# Coulomb energies in jj coupling

## 1. Premises and conventions

**Premises.**

1. Two electrons move outside closed shells. The nucleus and the closed shells act on them through one central potential.
2. A subshell is labelled $a=(n_a l_a j_a)$. Its orbitals are $r^{-1}P_a(r)\,\Omega_{l_aj_am}(\hat n)$, where $\hat n$ is the direction of $\mathbf r$. The radial functions are real and normalised, and they depend on $n$ and $l$ but not on $j$.
3. The state space is that of one configuration. The central-field energy is common to all its states and is taken as zero.
4. Within this space the Hamiltonian is

$$H=H_{\rm so}+V,\qquad H_{\rm so}=\sum_{i=1}^{2}\zeta_{n_il_i}\,\mathbf l_i\cdot\mathbf s_i,\qquad V=\frac{e^2}{4\pi\varepsilon_0 r_{12}}. \tag{1}$$

5. In jj coupling $H_{\rm so}$ is diagonalised first and $V$ is taken in first order. Different pairs of subshells are taken to have different spin–orbit energies. Section 8 bounds the remainder for $p^2$.

**Conventions.** Angular momenta are in units of $\hbar$, so $\zeta$ is an energy. We write $[j]=2j+1$ and $C^k_q=\sqrt{4\pi/[k]}\,Y_{kq}$. Spherical harmonics and Clebsch–Gordan coefficients have Condon–Shortley phases.

The orbital momentum is coupled first and the spin second. For $j=l\pm\frac12$ the spinor harmonics are then

$$\Omega_{ljm}=\pm\sqrt{\frac{l\pm m+\frac12}{2l+1}}\;Y_{l,m-1/2}\,\chi_\uparrow+\sqrt{\frac{l\mp m+\frac12}{2l+1}}\;Y_{l,m+1/2}\,\chi_\downarrow . \tag{2}$$

Reduced matrix elements are defined by the Wigner–Eckart theorem in the form

$$\langle jm|T^k_q|j'm'\rangle=(-1)^{j-m}\begin{pmatrix}j&k&j'\\-m&q&m'\end{pmatrix}\langle j\Vert T^k\Vert j'\rangle . \tag{3}$$

A 3j symbol is unchanged by a cyclic permutation of its columns. Exchanging two columns, or reversing all projections, multiplies it by $(-1)^{j+k+j'}$.

## 2. Zeroth-order states

From $\mathbf j=\mathbf l+\mathbf s$,

$$\mathbf l\cdot\mathbf s=\tfrac12\left[j(j+1)-l(l+1)-\tfrac34\right].$$

An electron therefore has spin–orbit energy $\zeta l/2$ for $j=l+\frac12$ and $-\zeta(l+1)/2$ for $j=l-\frac12$. The spin–orbit energy of a pair is the sum of two such terms and does not depend on the total angular momentum $J$.

Put electron 1 in subshell $a$ and electron 2 in subshell $b$, and couple them:

$$|ab\,JM\rangle=\sum_{m_a,m_b}\langle j_am_a\,j_bm_b|JM\rangle\,|am_a\rangle_1|bm_b\rangle_2 .$$

Let $\Pi$ exchange the two electrons. Reversing the order of the momenta in a Clebsch–Gordan coefficient gives the factor $(-1)^{j_a+j_b-J}$, so

$$\Pi\,|ab\,JM\rangle=(-1)^{j_a+j_b-J}\,|ba\,JM\rangle . \tag{4}$$

The Pauli principle requires antisymmetric states. These are

$$|ab\,JM\rangle_A=\frac{1-\Pi}{\sqrt{2(1+\delta_{ab})}}\,|ab\,JM\rangle . \tag{5}$$

The normalisation follows from two cases.

- For $a\ne b$ the two terms are orthogonal and each has unit norm. Every $J$ from $|j_a-j_b|$ to $j_a+j_b$ occurs once.
- For $a=b$ the number $2j_a$ is odd, so (4) gives $1-\Pi=1+(-1)^J$. Odd $J$ drops out. For even $J$ the state (5) equals $|aa\,JM\rangle$.

$V$ is a scalar under rotations. It conserves $J$ and $M$, and its elements do not depend on $M$. Each $J$ occurs at most once for a given pair $(a,b)$, so $V$ is already diagonal within each degenerate level of $H_{\rm so}$. The first-order Coulomb energy is thus the expectation value of $V$ in the state (5).

## 3. Two-electron matrix element

Define the element between product states,

$$D_J(ab;cd)=\langle ab\,JM|V|cd\,JM\rangle .$$

The operator $\Pi$ is Hermitian and commutes with $V$, and $(1-\Pi)^2=2(1-\Pi)$. With (4) and (5) this gives

$${}_A\langle ab\,JM|V|cd\,JM\rangle_A=\frac{D_J(ab;cd)-(-1)^{j_c+j_d-J}D_J(ab;dc)}{\sqrt{(1+\delta_{ab})(1+\delta_{cd})}} . \tag{6}$$

To separate radial and angular variables, expand $1/r_{12}$ in Legendre polynomials and use the addition theorem of the spherical harmonics:

$$\frac1{r_{12}}=\sum_{k=0}^{\infty}\frac{r_<^k}{r_>^{k+1}}\;C^k(1)\cdot C^k(2).$$

Here $r_<$ and $r_>$ are the smaller and the larger of $r_1$ and $r_2$, and

$$C^k(1)\cdot C^k(2)=\sum_q(-1)^q\,C^k_q(1)\,C^k_{-q}(2).$$

The radial factor of term $k$ is the Slater integral

$$R^k(ab;cd)=\frac{e^2}{4\pi\varepsilon_0}\int_0^\infty\!\!\int_0^\infty P_a(r_1)P_b(r_2)\,\frac{r_<^k}{r_>^{k+1}}\,P_c(r_1)P_d(r_2)\,dr_1\,dr_2 . \tag{7}$$

The direct integrals are $F^k(ab)=R^k(ab;ab)$ and the exchange integrals are $G^k(ab)=R^k(ab;ba)$. The upper index on $R$, $F$, $G$ and $C$ is a rank, not a power.

The angular factor is a scalar product of two tensors that act on different particles. Racah's theorem for such a product, in the convention (3), gives one 6j symbol and two reduced elements:

$$D_J(ab;cd)=\sum_k R^k(ab;cd)\,(-1)^{j_b+j_c+J}\begin{Bmatrix}j_a&j_b&J\\ j_d&j_c&k\end{Bmatrix}\langle a\Vert C^k\Vert c\rangle\langle b\Vert C^k\Vert d\rangle . \tag{8}$$

It remains to find the one-electron reduced element.

## 4. The reduced element of $C^k$

Let $j,k,j'$ satisfy the triangle condition; otherwise the matrix elements (3) vanish. Consider the function of direction

$$S(\hat n)=\sum_{m,q,m'}(-1)^{j-m}\begin{pmatrix}j&k&j'\\-m&q&m'\end{pmatrix}\Omega^\dagger_{ljm}(\hat n)\,C^k_q(\hat n)\,\Omega_{l'j'm'}(\hat n).$$

**Step 1: its integral.** Integrate over directions and insert (3). The two phases cancel, and the squares of the 3j symbols sum to 1 over all projections. The integral of $S$ is therefore $\langle lj\Vert C^k\Vert l'j'\rangle$.

**Step 2: it is constant.** Under a joint rotation of space and spin, $(-1)^{j-m}\Omega^\dagger_{ljm}$ transforms as the component $-m$ of an object of rank $j$. The 3j symbol couples three objects of ranks $j,k,j'$ to an invariant. The spin rotation cancels between $\Omega^\dagger$ and $\Omega$, so $S$ has the same value in every direction. Choosing the pole $\hat z$,

$$\langle lj\Vert C^k\Vert l'j'\rangle=4\pi\,S(\hat z).$$

**Step 3: values at the pole.** There $C^k_q=\delta_{q0}$ and $Y_{l\mu}=\sqrt{[l]/4\pi}\;\delta_{\mu0}$. In (2) the first term survives for $m=\frac12$ and the second for $m=-\frac12$. In both cases the numerator under the root is $j+\frac12$. Hence

$$\Omega_{lj,1/2}(\hat z)=(-1)^{l+1/2-j}\sqrt{\frac{[j]}{8\pi}}\;\chi_\uparrow,\qquad \Omega_{lj,-1/2}(\hat z)=\sqrt{\frac{[j]}{8\pi}}\;\chi_\downarrow ,$$

and all other components vanish.

**Step 4: the sum.** Two terms remain, $m=m'=-\frac12$ and $m=m'=\frac12$:

$$4\pi S(\hat z)=\frac{\sqrt{[j][j']}}{2}\left[(-1)^{j+1/2}\begin{pmatrix}j&k&j'\\ \frac12&0&-\frac12\end{pmatrix}+(-1)^{j-1/2}(-1)^{l+l'+1-j-j'}\begin{pmatrix}j&k&j'\\ -\frac12&0&\frac12\end{pmatrix}\right].$$

Reverse the projections in the second symbol, which brings the factor $(-1)^{j+k+j'}$. The exponents of the second term then add up to $j+\frac12+l+k+l'$. So the second term is $(-1)^{l+k+l'}$ times the first. They cancel for odd $l+k+l'$ and add for even $l+k+l'$.

**Result.** For $l+k+l'$ even,

$$\boxed{\langle lj\Vert C^k\Vert l'j'\rangle=(-1)^{j+1/2}\sqrt{[j][j']}\begin{pmatrix}j&k&j'\\ \frac12&0&-\frac12\end{pmatrix}} \tag{9}$$

and for $l+k+l'$ odd the element is zero. The orbital momenta enter through this parity rule and not through the value, so we abbreviate the element as $\langle j\Vert C^k\Vert j'\rangle$.

Two consequences are needed below.

- For $k=0$ the 3j symbol is $\delta_{jj'}(-1)^{j+1/2}/\sqrt{[j]}$. Thus $\langle j\Vert C^0\Vert j'\rangle=\sqrt{[j]}\,\delta_{jj'}$, as (3) requires for the unit operator.
- Exchanging the outer columns and reversing the projections leaves the 3j symbol unchanged. Therefore

$$\langle j'\Vert C^k\Vert j\rangle=(-1)^{j-j'}\langle j\Vert C^k\Vert j'\rangle . \tag{10}$$

## 5. Slater coefficients

**Different subshells.** Set $c=a$ and $d=b$ in (6), with $a\neq b$. The first term contains the $F^k$ and the second the $G^k$:

$$E_C(ab\,J)=\sum_k f_k\,F^k(ab)+\sum_k g_k\,G^k(ab). \tag{11}$$

The direct coefficient is read off from (8):

$$\boxed{f_k=(-1)^{j_a+j_b+J}\begin{Bmatrix}j_a&j_b&J\\ j_b&j_a&k\end{Bmatrix}\langle a\Vert C^k\Vert a\rangle\langle b\Vert C^k\Vert b\rangle} \tag{12}$$

The exchange coefficient collects three phases:

- $-(-1)^{j_a+j_b-J}$ from (6);
- $(-1)^{2j_b+J}=-(-1)^J$ from (8), applied to $D_J(ab;ba)$;
- $(-1)^{j_a-j_b}$ from (10), which turns the two reduced elements into a square.

Their product is $(-1)^{2j_a}=-1$, so

$$\boxed{g_k=-\begin{Bmatrix}j_a&j_b&J\\ j_a&j_b&k\end{Bmatrix}\langle a\Vert C^k\Vert b\rangle^2} \tag{13}$$

**One subshell.** For $a=b=c=d$ and even $J$ the numerator of (6) is $2D_J(aa;aa)$ and the denominator is 2. Hence

$$E_C(aa\,J)=\sum_k f_k\,F^k(aa), \tag{14}$$

with $f_k$ from (12) and no separate exchange sum.

**Allowed ranks.** The parity and triangle conditions in (9) make the sums finite.

- Direct terms need even $k$ with $k\le 2j_a$ and $k\le 2j_b$.
- Exchange terms need even $l_a+k+l_b$ with $|j_a-j_b|\le k\le j_a+j_b$.

For $k=0$ the 6j symbol in (12) equals $(-1)^{j_a+j_b+J}/\sqrt{[j_a][j_b]}$, so $f_0=1$ for every $J$. If either electron has $j=\frac12$, no higher direct term exists. The dependence of (11) on $J$ then comes from exchange.

## 6. The configuration $p^2$

### Levels

For $l=1$ the one-electron spin–orbit energies are $-\zeta$ for $j=\frac12$ and $\zeta/2$ for $j=\frac32$. Write the levels as $(j_a,j_b)_J$. Section 2 allows:

- $(\frac12,\frac12)_0$, with spin–orbit energy $-2\zeta$;
- $(\frac12,\frac32)_1$ and $(\frac12,\frac32)_2$, with $-\zeta/2$;
- $(\frac32,\frac32)_2$ and $(\frac32,\frac32)_0$, with $+\zeta$.

They hold $1+3+5+5+1=15$ states, the number of ways to place two electrons in six orbitals.

By premise 2 both subshells have the same radial function. All integrals (7) of rank $k$ are therefore equal to one number $F^k$; in particular $G^k=F^k$. Parity requires even $k$, and $j\le\frac32$ requires $k\le3$. This leaves $k=0$ and $k=2$. Define

$$F_0=F^0,\qquad F_2=\frac{F^2}{25}.$$

Since $C^0=1$, the term $k=0$ is $F_0$ times the unit matrix.

### Reduced elements of rank 2

The 3j symbols required are

$$\begin{pmatrix}\frac32&2&\frac32\\ \frac12&0&-\frac12\end{pmatrix}=-\frac1{2\sqrt5},\qquad \begin{pmatrix}\frac12&2&\frac32\\ \frac12&0&-\frac12\end{pmatrix}=-\frac1{\sqrt{10}} .$$

In (9) they are multiplied by $+4$ and by $-\sqrt8$. Together with (10),

$$\langle\tfrac32\Vert C^2\Vert\tfrac32\rangle=-\frac2{\sqrt5},\qquad \langle\tfrac12\Vert C^2\Vert\tfrac32\rangle=-\langle\tfrac32\Vert C^2\Vert\tfrac12\rangle=\frac2{\sqrt5}. \tag{15}$$

The element $\langle\frac12\Vert C^2\Vert\frac12\rangle$ vanishes by the triangle condition. Each non-zero element has the square $\frac45$.

### The 6j symbols

Racah's formula reads

$$\begin{Bmatrix}x_1&x_2&x_3\\ y_1&y_2&y_3\end{Bmatrix}=\tau_1\tau_2\tau_3\tau_4\sum_t\frac{(-1)^t\,(t+1)!}{\prod_{i=1}^4(t-\alpha_i)!\;\prod_{n=1}^3(\beta_n-t)!}.$$

The index $i$ runs over the four triads $(x_1x_2x_3)$, $(x_1y_2y_3)$, $(y_1x_2y_3)$, $(y_1y_2x_3)$. A triad $(u,v,w)$ has

$$\alpha=u+v+w,\qquad \tau=\sqrt{\frac{(\alpha-2u)!\,(\alpha-2v)!\,(\alpha-2w)!}{(\alpha+1)!}} .$$

The $\beta_n$ are the sums of the four entries in each pair of columns. The integer $t$ takes all values for which no factorial has a negative argument.

If all four triads are $(\frac32,\frac32,2)$, then $\alpha_i=5$, $\tau_i^2=4/6!$, and the $\beta_n$ are 6, 7, 7. The terms $t=5$ and $t=6$ give

$$\begin{Bmatrix}\frac32&\frac32&2\\ \frac32&\frac32&2\end{Bmatrix}=\left(\frac4{6!}\right)^2\left(7!-\frac{6!}4\right)=\frac3{20}.$$

In the other three symbols needed for the diagonal elements the sum has a single term:

$$\begin{Bmatrix}\frac32&\frac32&0\\ \frac32&\frac32&2\end{Bmatrix}=-\frac14,\qquad \begin{Bmatrix}\frac12&\frac32&1\\ \frac12&\frac32&2\end{Bmatrix}=\frac14,\qquad \begin{Bmatrix}\frac12&\frac32&2\\ \frac12&\frac32&2\end{Bmatrix}=\frac1{20}.$$

### Coefficients

**The pair $(\frac12,\frac12)$.** The reduced element of rank 2 vanishes, so $f_2=0$.

**The pair $(\frac12,\frac32)$.** Again $f_2=0$, because one electron has $j=\frac12$. Equation (13) gives

$$J=1:\quad g_2=-\frac14\cdot\frac45=-\frac5{25},\qquad\qquad J=2:\quad g_2=-\frac1{20}\cdot\frac45=-\frac1{25}.$$

**The pair $(\frac32,\frac32)$.** The phase in (12) is $(-1)^{3+J}=-1$ for both values of $J$:

$$J=2:\quad f_2=-\frac3{20}\cdot\frac45=-\frac3{25},\qquad\qquad J=0:\quad f_2=\frac14\cdot\frac45=\frac5{25}.$$

### Result

Insert these coefficients in (11) and (14). The jj energy $E_{jj}$ of a level is the sum of its two entries below.

| Level | Spin–orbit energy | Coulomb energy |
|---|---|---|
| $(\frac12,\frac12)_0$ | $-2\zeta$ | $F_0$ |
| $(\frac12,\frac32)_1$ | $-\zeta/2$ | $F_0-5F_2$ |
| $(\frac12,\frac32)_2$ | $-\zeta/2$ | $F_0-F_2$ |
| $(\frac32,\frac32)_2$ | $+\zeta$ | $F_0-3F_2$ |
| $(\frac32,\frac32)_0$ | $+\zeta$ | $F_0+5F_2$ |

The gaps between successive rows are $\frac32\zeta-5F_2$, $4F_2$, $\frac32\zeta-2F_2$ and $8F_2$. The integrand of $F^2$ in (7) is non-negative, so $F_2>0$. The rows are therefore in ascending order when $\zeta>\frac{10}3F_2$. In first order the splitting of $(\frac32,\frac32)$ is twice that of $(\frac12,\frac32)$.

## 7. Off-diagonal elements and a check in LS coupling

The values $J=0$ and $J=2$ each occur twice in $p^2$, so $V$ has two independent off-diagonal elements. Racah's formula gives the symbols they need:

$$\begin{Bmatrix}\frac12&\frac12&0\\ \frac32&\frac32&2\end{Bmatrix}=\frac1{2\sqrt2},\qquad \begin{Bmatrix}\frac12&\frac32&2\\ \frac32&\frac32&2\end{Bmatrix}=-\frac1{10}.$$

Between $(\frac12,\frac12)_0$ and $(\frac32,\frac32)_0$, equation (6) reduces to $D_0$. The phase in (8) is $+1$, and by (15) the product of reduced elements is $\frac45$:

$$W_0=\frac1{2\sqrt2}\cdot\frac45\,F^2=5\sqrt2\,F_2 .$$

Between $(\frac12,\frac32)_2$ and $(\frac32,\frac32)_2$, equation (6) reduces to $\sqrt2\,D_2$. The phase is $-1$ and the product of reduced elements is $-\frac45$:

$$W_2=\sqrt2\,(-1)\left(-\frac1{10}\right)\left(-\frac45\right)F^2=-2\sqrt2\,F_2 .$$

With the $(\frac32,\frac32)$ state placed second, the two blocks of $V$ are

$$V_{J=0}=F_0+F_2\begin{pmatrix}0&5\sqrt2\\ 5\sqrt2&5\end{pmatrix},\qquad V_{J=2}=F_0+F_2\begin{pmatrix}-1&-2\sqrt2\\ -2\sqrt2&-3\end{pmatrix}. \tag{16}$$

The first numerical matrix has trace 5 and determinant $-50$, hence eigenvalues $10$ and $-5$. The second has trace $-4$ and determinant $-5$, hence eigenvalues $1$ and $-5$. The single level with $J=1$ has the coefficient $-5$.

**Check.** Eigenvalues do not depend on the basis, so the same numbers must follow in LS coupling. There antisymmetry allows the terms ${}^1S$, ${}^3P$ and ${}^1D$. The argument of Section 4 without spin gives

$$\langle l\Vert C^k\Vert l'\rangle=(-1)^l\sqrt{[l][l']}\begin{pmatrix}l&k&l'\\0&0&0\end{pmatrix},\qquad \langle1\Vert C^2\Vert1\rangle=-\sqrt{\tfrac65}.$$

Racah's theorem for the two orbital momenta coupled to $L$ then gives

$$E_C(L)=F_0+(-1)^L\begin{Bmatrix}1&1&L\\1&1&2\end{Bmatrix}\frac65\,F^2 .$$

For $L=0,1,2$ the 6j symbol is $\frac13,\frac16,\frac1{30}$. Thus ${}^1S$ lies at $F_0+10F_2$, ${}^3P$ at $F_0-5F_2$ and ${}^1D$ at $F_0+F_2$. These are the eigenvalues found above, with ${}^3P$ appearing once for each of $J=0,1,2$.

## 8. Range of validity

Under premises 1–4 the full Hamiltonian of $p^2$ is obtained by adding the diagonal spin–orbit energies to $V$. The block $J=1$ has dimension one, so its jj energy is an eigenvalue of $H$ for any ratio $F_2/\zeta$.

Each of the other blocks has an off-diagonal element $W_J$ and a gap $\Delta_J$ between its two jj energies:

$$\Delta_0=3\zeta+5F_2,\qquad \Delta_2=\tfrac32\zeta-2F_2 .$$

Take $\zeta>\frac43F_2$, so that both gaps are positive. The trace of a block is fixed, so the lower level moves down and the upper level moves up by the same amount $\delta_J$. The secular equation is $\delta_J(\Delta_J+\delta_J)=W_J^2$, and its positive root is

$$\delta_J=\sqrt{\tfrac14\Delta_J^2+W_J^2}-\tfrac12\Delta_J . \tag{17}$$

Because $\delta_J>0$, the secular equation also gives $\delta_J<W_J^2/\Delta_J$. Explicitly,

$$\delta_0<\frac{50\,(F_2)^2}{3\zeta+5F_2},\qquad \delta_2<\frac{16\,(F_2)^2}{3\zeta-4F_2}. \tag{18}$$

The lower eigenvector is proportional to $(W_J,-\delta_J)$, and the upper one is orthogonal to it. The weight of the other jj state in either eigenstate is therefore

$$w_J=\frac{\delta_J^2}{W_J^2+\delta_J^2}=\frac{\delta_J}{\Delta_J+2\delta_J}. \tag{19}$$

For $F_2\ll\zeta$ the shifts are of order $(F_2)^2/\zeta$. They are smaller than the first-order splittings by a factor of order $F_2/\zeta$, and the weights are of order $(F_2/\zeta)^2$. Within the configuration $p^2$, $F_2\ll\zeta$ is thus the condition for jj coupling.

## 9. Numerical illustration: a model of Pb $6p^2$

Model the $6p^2$ configuration of Pb by premises 1–4 with two assumed parameters: $\zeta=$ 0.9 eV and $F^2=$ 3 eV. All numbers below belong to this model. They give $F_2=$ 0.120 eV and $\zeta/F_2=$ 7.5, which exceeds the ordering threshold $\frac{10}3$.

$F_0$ shifts all levels equally, so energies are counted from it. The last column applies the shifts (17). All entries are in eV.

| Level | Spin–orbit | $E_C-F_0$ | $E_{jj}-F_0$ | Eigenvalue of $H-F_0$ |
|---|---|---|---|---|
| $(\frac12,\frac12)_0$ | -1.800 | 0 | -1.800 | -2.005 |
| $(\frac12,\frac32)_1$ | -0.450 | -0.600 | -1.050 | -1.050 |
| $(\frac12,\frac32)_2$ | -0.450 | -0.120 | -0.570 | -0.666 |
| $(\frac32,\frac32)_2$ | 0.900 | -0.360 | 0.540 | 0.636 |
| $(\frac32,\frac32)_0$ | 0.900 | 0.600 | 1.500 | 1.705 |

The shifts are $\delta_0=$ 0.205 eV and $\delta_2=$ 0.096 eV. They lie below the bounds (18), which are 0.218 eV and 0.104 eV.

In first order the Coulomb interaction splits $(\frac12,\frac32)$ by $4F_2=$ 0.480 eV and $(\frac32,\frac32)$ by $8F_2=$ 0.960 eV. Diagonalisation changes these splittings to 0.384 eV and 1.070 eV, so their ratio moves from 2 to 2.78.

The admixtures (19) are $w_0=$ 5.5 % and $w_2=$ 7.3 %. Each eigenstate of the model keeps more than nine tenths of its weight in one jj state, and the five levels stand in the order given by the jj energies.

The spin–orbit parameter $\zeta$ is varied in the figure at fixed $F_2=$ 0.120 eV, and the curves are the five eigenvalues of $H-F_0$, each labelled by its jj limit. They start at $\zeta=0$ from the terms ${}^3P$, ${}^1D$ and ${}^1S$, at $-5F_2$, $F_2$ and $10F_2$, and regroup into the three pairs of subshells as $\zeta$ grows. The points are the jj energies at the model value $\zeta=$ 0.9 eV: the one for $J=1$ lies on its curve, and the others miss theirs by $\delta_0$ or $\delta_2$.

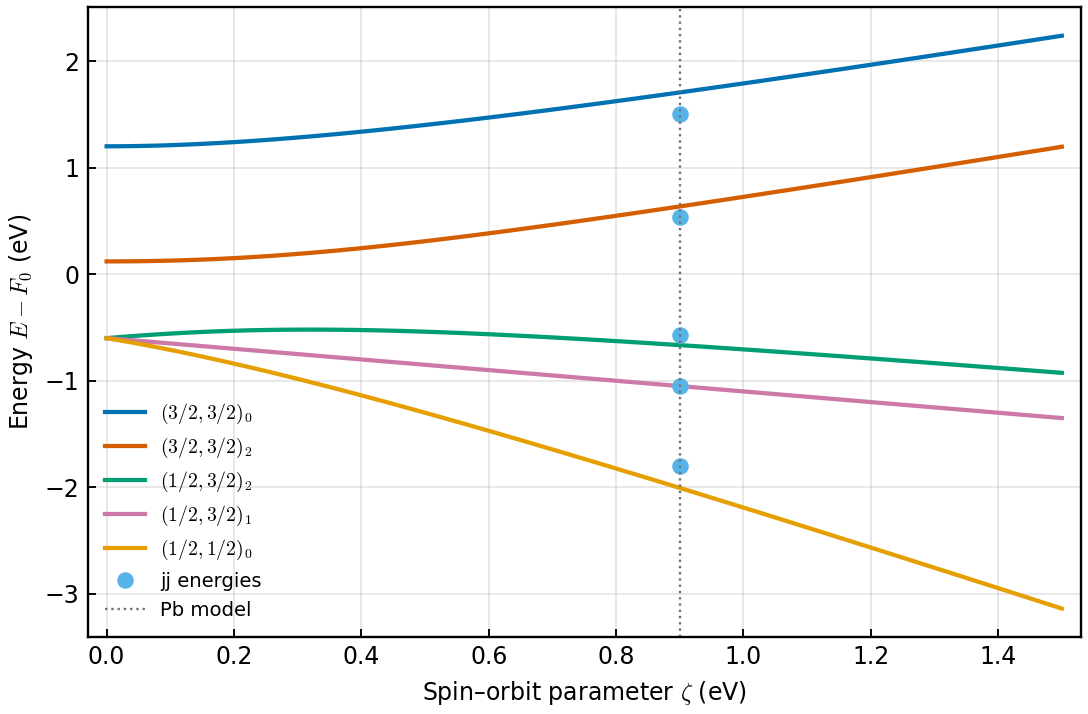

